\section*{Degrees of freedom of a single optical exposure}

\textbf{Question.} A mask or micromirror pattern that repeats over a square cell of area $S$ is imaged through a circular pupil of numerical aperture $\mathrm{NA}$ at vacuum wavelength $\lambda$. Show that, for a cell much wider than $\lambda/\mathrm{NA}$, the aerial image has at most about
\begin{equation}
N\simeq 4\pi S\left(\frac{\mathrm{NA}}{\lambda}\right)^{2}
\label{eq:claim}
\end{equation}
independent real numbers, whatever the fineness of the pattern. Show that the leading term cannot be lowered for general illumination, find the corresponding number for a coherent exposure, and evaluate the results for a panel writer.

\subsection*{Premises and conventions}

\begin{enumerate}
\item All lengths are measured in the image plane, so the magnification is divided out. The position is $\mathbf x=(x,y)$. Spatial frequencies $\mathbf f$ are in cycles per unit length, and a plane wave has the transverse factor $e^{2\pi i\mathbf f\cdot\mathbf x}$.
\item The light has a single vacuum wavelength $\lambda$. In an image medium of refractive index $n_0$, a plane wave at angle $\theta$ to the axis has transverse frequency $n_0\sin\theta/\lambda$. The pupil passes angles up to $\theta_{\max}$, with $\mathrm{NA}=n_0\sin\theta_{\max}$. It therefore passes the frequencies
\begin{equation}
|\mathbf f|\le f_c,\qquad f_c=\frac{\mathrm{NA}}{\lambda}.
\label{eq:pupil}
\end{equation}
Aberrations and defocus may change the phase and amplitude of the passed waves, but they create no frequency outside this disc.
\item The pattern has period $L$ along $x$ and $y$, and $S=L^2$. It responds linearly to the incident field.
\item The illumination consists of mutually incoherent plane waves. The aerial image $I(\mathbf x)$ is the time-averaged squared field in one fixed plane. It is the sum of the squared moduli of the field contributions $u_j$, where $j$ labels the illuminating wave and the Cartesian field component.
\end{enumerate}

The number of independent real numbers allowed by the pupil means the dimension $N$ of the real vector space $V$ of all real functions, periodic over the cell, whose frequencies the pupil permits in an intensity. Once a basis of $V$ is fixed, $N$ real coefficients specify any image completely.

\subsection*{Step 1: the field in the image plane}

Let $\mathbf s_j$ be the transverse frequency of the illuminating wave belonging to contribution $j$. A periodic linear pattern can change this frequency only by a reciprocal-lattice vector $\mathbf m/L$, where $\mathbf m=(m_x,m_y)$ has integer components. Hence
\begin{equation}
u_j(\mathbf x)=e^{2\pi i\mathbf s_j\cdot\mathbf x}
\sum_{\mathbf m}a_{j,\mathbf m}\,e^{2\pi i\mathbf m\cdot\mathbf x/L}.
\label{eq:field}
\end{equation}
By \eqref{eq:pupil}, the coefficients satisfy
\begin{equation}
a_{j,\mathbf m}=0\quad\text{unless}\quad
\left|\mathbf s_j+\frac{\mathbf m}{L}\right|\le f_c .
\label{eq:support}
\end{equation}
The sum is finite, because a disc contains finitely many points of a square lattice. Finer pattern detail can change the values of the coefficients that remain. It cannot add coefficients beyond \eqref{eq:support}.

\subsection*{Step 2: the frequencies in the intensity}

Multiply \eqref{eq:field} by its complex conjugate. The factor containing $\mathbf s_j$ cancels:
\begin{equation}
|u_j|^2=\sum_{\mathbf m,\mathbf m'}
a_{j,\mathbf m}a^*_{j,\mathbf m'}
e^{2\pi i(\mathbf m-\mathbf m')\cdot\mathbf x/L}.
\end{equation}
Put $\mathbf k=\mathbf m-\mathbf m'$, rename $\mathbf m'$ as $\mathbf m$, and sum over $j$:
\begin{equation}
I(\mathbf x)=\sum_{\mathbf k}c_{\mathbf k}
e^{2\pi i\mathbf k\cdot\mathbf x/L},\qquad
c_{\mathbf k}=\sum_j\sum_{\mathbf m}
a_{j,\mathbf m+\mathbf k}\,a^*_{j,\mathbf m}.
\label{eq:ck}
\end{equation}
For an extended source the sum over $j$ becomes an integral over source directions, and the argument below applies to each direction.

A term in $c_{\mathbf k}$ can differ from zero only if both of its field frequencies lie in the pupil. The triangle inequality then gives
\begin{equation}
\frac{|\mathbf k|}{L}
=\left|\left(\mathbf s_j+\frac{\mathbf m+\mathbf k}{L}\right)
-\left(\mathbf s_j+\frac{\mathbf m}{L}\right)\right|
\le 2f_c .
\end{equation}
Thus the integer vectors in the image obey
\begin{equation}
|\mathbf k|\le\rho,\qquad \rho=2f_cL=\frac{2\,\mathrm{NA}\,L}{\lambda}.
\label{eq:rho}
\end{equation}
The radius in frequency has doubled, and the area of the permitted disc has become four times that of the pupil. This holds for every set of illumination directions, since $\mathbf s_j$ has cancelled.

\subsection*{Step 3: from complex coefficients to real numbers}

Let $N(\rho)$ be the number of integer vectors with $|\mathbf k|\le\rho$. Since $I$ is real,
\begin{equation}
c_{-\mathbf k}=c_{\mathbf k}^*.
\end{equation}
The coefficient $c_{\mathbf 0}$ is real and contributes one real number. The other $N(\rho)-1$ vectors form pairs $\pm\mathbf k$. Each pair is fixed by one complex coefficient, that is, by two real numbers. The total is
\begin{equation}
1+2\,\frac{N(\rho)-1}{2}=N(\rho).
\label{eq:real}
\end{equation}
The corresponding basis of $V$ consists of the constant function and, for one member of each pair, the functions $\cos(2\pi\mathbf k\cdot\mathbf x/L)$ and $\sin(2\pi\mathbf k\cdot\mathbf x/L)$. These functions are mutually orthogonal over the cell and hence linearly independent. Therefore $\dim V=N(\rho)$. No further factor of two appears: the doubling from complex coefficients is cancelled by the reality condition.

\subsection*{Step 4: counting the permitted frequencies}

Around each integer vector draw a square of unit side, centred on that vector. The squares fill the plane without overlapping interiors, and no point of a square is farther than $1/\sqrt2$ from its centre.

The squares whose centres satisfy $|\mathbf k|\le\rho$ have total area $N(\rho)$ and lie inside a disc of radius $\rho+1/\sqrt2$. Conversely, let $\rho\ge1/\sqrt2$. Every point of the disc of radius $\rho-1/\sqrt2$ lies in a square whose centre is at most $\rho$ from the origin, so these same squares cover that smaller disc. Comparing areas gives
\begin{equation}
\pi\left(\rho-\frac1{\sqrt2}\right)^2
\le N(\rho)\le
\pi\left(\rho+\frac1{\sqrt2}\right)^2 .
\label{eq:bounds}
\end{equation}
Expanding the squares yields
\begin{equation}
\left|N(\rho)-\pi\rho^2\right|
\le \sqrt2\,\pi\rho+\frac{\pi}{2}.
\end{equation}
Insert $\rho=2L\,\mathrm{NA}/\lambda$ and $S=L^2$:
\begin{equation}
N(\rho)=4\pi S\left(\frac{\mathrm{NA}}{\lambda}\right)^2(1+\eta),
\qquad
|\eta|\le\frac{\sqrt2}{\rho}+\frac{1}{2\rho^2}.
\label{eq:result}
\end{equation}
The correction $\eta$ tends to zero as the ratio of $L$ to $\lambda/\mathrm{NA}$ grows. This proves \eqref{eq:claim} and gives a definite meaning to ``about'' and ``much wider''.

\subsection*{Step 5: why finer pixels do not raise the bound}

Let the pattern in one cell be set by $M$ continuous real grey values $g_1,\ldots,g_M$, on which the image depends differentiably. The image has $N=N(\rho)$ real coordinates $b_1,\ldots,b_N$ in the basis of Step 3. A small change of the settings changes them by
\begin{equation}
\delta b_r=\sum_{q=1}^{M}\frac{\partial b_r}{\partial g_q}\,\delta g_q,
\qquad r=1,\ldots,N.
\end{equation}
The matrix of derivatives has $N$ rows and therefore rank at most $N$. If $M>N$, its null space has dimension at least $M-N$. At every setting there are thus at least $M-N$ linearly independent small changes of the grey values that leave the image unchanged to first order.

For square pixels of image-side pitch $p$, the number of pixels is $M=S/p^2$. It equals the leading term of \eqref{eq:result} at
\begin{equation}
p_*=\frac{\lambda}{2\sqrt\pi\,\mathrm{NA}} .
\label{eq:pitch}
\end{equation}
Below this pitch the pixel count exceeds the leading number of image coordinates. The pitch $p_*$ compares two counts per unit area and is not a minimum printable linewidth.

\subsection*{Step 6: the leading term cannot be lowered}

It remains to show that some illumination makes the coordinates independently adjustable. Take an aberration-free scalar system and a spatially incoherent object, in which different points radiate independently with power density $O(\mathbf x)\ge0$. The image is then the sum of the point images:
\begin{equation}
I(\mathbf x)=\int O(\mathbf x')\,|h(\mathbf x-\mathbf x')|^2\,d^2x',
\qquad
h(\mathbf x)=\int_{|\mathbf g|\le f_c}e^{2\pi i\mathbf g\cdot\mathbf x}\,d^2g .
\end{equation}
Let $o_{\mathbf k}$ be the Fourier coefficients of $O$. A convolution multiplies Fourier coefficients by the transform of its kernel, so
\begin{equation}
c_{\mathbf k}=H(\mathbf k/L)\,o_{\mathbf k}.
\label{eq:transfer}
\end{equation}
The transform of $|h|^2$ is the autocorrelation of the pupil. Hence $H(\mathbf f)$ is the area common to two discs of radius $f_c$ whose centres are separated by $|\mathbf f|$. With $\nu=|\mathbf f|/(2f_c)$, the common area consists of two equal circular segments, and
\begin{equation}
H(\mathbf f)=4f_c^2\int_{\nu}^{1}\sqrt{1-t^2}\,dt
=2f_c^2\left[\arccos\nu-\nu\sqrt{1-\nu^2}\right],
\qquad 0\le\nu\le1 .
\label{eq:H}
\end{equation}
For $\nu<1$ the integrand is positive inside an interval of nonzero length, so $H>0$.

Now choose a positive $c_{\mathbf 0}$ and coefficients $c_{\mathbf k}=c_{-\mathbf k}^*$ for $0<|\mathbf k|<\rho$. Set $o_{\mathbf k}=c_{\mathbf k}/H(\mathbf k/L)$, and set all other object coefficients to zero. If
\begin{equation}
\sum_{\mathbf k\ne\mathbf 0}|o_{\mathbf k}|\le o_{\mathbf 0},
\end{equation}
then $O(\mathbf x)\ge o_{\mathbf 0}-\sum_{\mathbf k\ne\mathbf0}|o_{\mathbf k}|\ge0$, and the object is admissible. Around a uniform image, all real coordinates with $|\mathbf k|<\rho$ can therefore be varied independently.

The strict inequality omits the lattice points on the circle $|\mathbf k|=\rho$. Applying \eqref{eq:bounds} to radii approaching $\rho$ from below gives the same bounds for the strict count. Its leading term is again $\pi\rho^2$. The leading coefficient $4\pi$ in \eqref{eq:claim} is therefore attained.

\subsection*{Step 7: a coherent exposure}

Let one plane wave illuminate the pattern and let the field be scalar. Then \eqref{eq:field} has a single contribution with, say, $n$ permitted complex coefficients. They correspond to lattice points in a disc of radius $\rho/2$, whose centre may be shifted by oblique illumination. The unit-square argument does not depend on that centre, so $n$ has the leading term $\pi\rho^2/4$.

The $n$ complex coefficients contain $2n$ real numbers. Multiplying the whole field by $e^{i\phi}$ leaves $|u|^2$ unchanged, so one nonzero coefficient can be made real. At most $2n-1$ real parameters remain, and
\begin{equation}
2n-1\simeq\frac{\pi\rho^2}{2}
=2\pi S\left(\frac{\mathrm{NA}}{\lambda}\right)^2 .
\label{eq:coherent}
\end{equation}
The image still contains frequencies up to $2f_c$, but its coefficients are tied together by \eqref{eq:ck}. A coherent scalar exposure therefore has at most half the leading number of parameters allowed by the general bound.

\subsection*{Numerical illustration: a panel writer}

Take $\lambda=405\,\mathrm{nm}$ and $\mathrm{NA}=0.1$. Let the pattern cell have side $L=200\,\mu\mathrm{m}$, and let the micromirrors have an image-side pitch $p=0.5\,\mu\mathrm{m}$ with continuous grey values. Equations \eqref{eq:pupil} and \eqref{eq:rho} give
\begin{equation}
f_c=0.247\,\mu\mathrm{m}^{-1},\qquad
\rho=98.8.
\end{equation}
The leading number of real coordinates per unit area is
\begin{equation}
4\pi\left(\frac{\mathrm{NA}}{\lambda}\right)^2
=0.766\,\mu\mathrm{m}^{-2}.
\end{equation}
Over the cell this gives $30645$, rounded to an integer. Direct counting of the integer vectors with $|\mathbf k|\le\rho$ gives
\begin{equation}
N(\rho)=30637.
\end{equation}
The bound in \eqref{eq:result} permits a relative difference of up to $1.4\,\%$ between the two, and the direct count lies within it.

The mirrors provide $M=S/p^2=160000$ grey values, whereas the image has $N(\rho)$ coordinates. By Step 5, at least
\begin{equation}
M-N(\rho)=129363
\end{equation}
independent small changes of the mirror settings leave the image unchanged to first order. The two leading densities become equal at the pitch $p_*=1.14\,\mu\mathrm{m}$ from \eqref{eq:pitch}. For coherent scalar illumination at normal incidence, direct counting gives at most $2n-1=15321$ real parameters in the same cell.

The number of grey values $M=S/p^2$ is compared with the leading terms of the general and coherent bounds as the pitch $p$ varies, with $\lambda=405\,\mathrm{nm}$, $\mathrm{NA}=0.1$ and $L=200\,\mu\mathrm{m}$ held fixed. Refining the pitch raises $M$ steeply, while both bounds stay where they are. The curve meets the general bound at $p_*=1.14\,\mu\mathrm{m}$ and the coherent one at the coarser pitch $\sqrt2\,p_*=1.62\,\mu\mathrm{m}$.

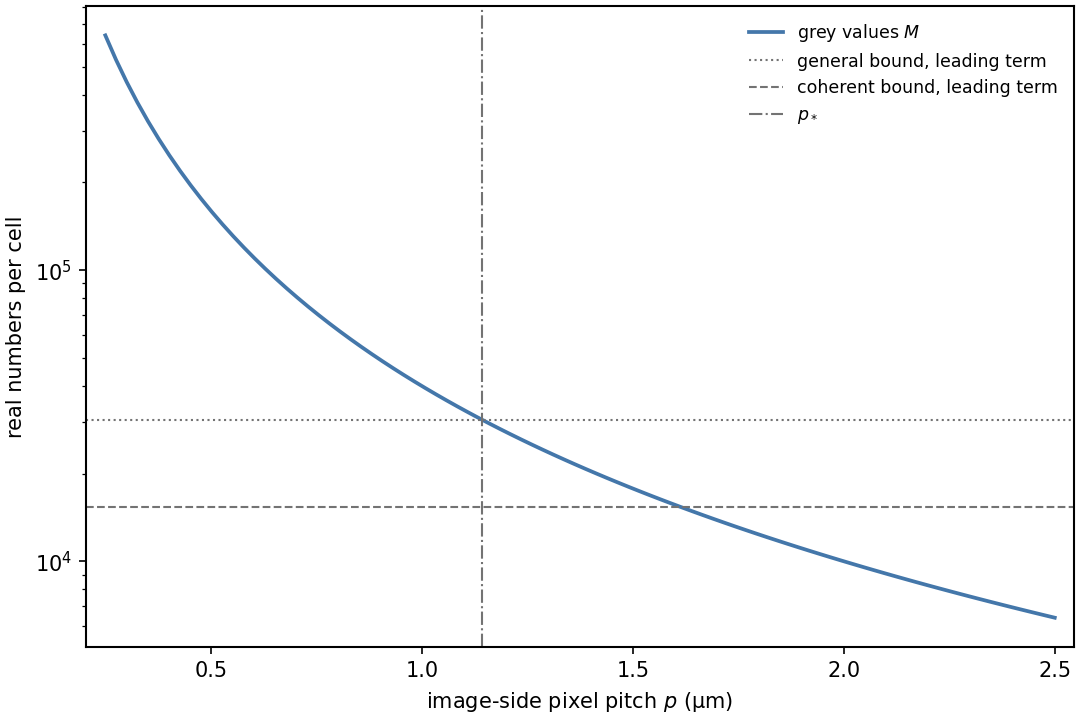

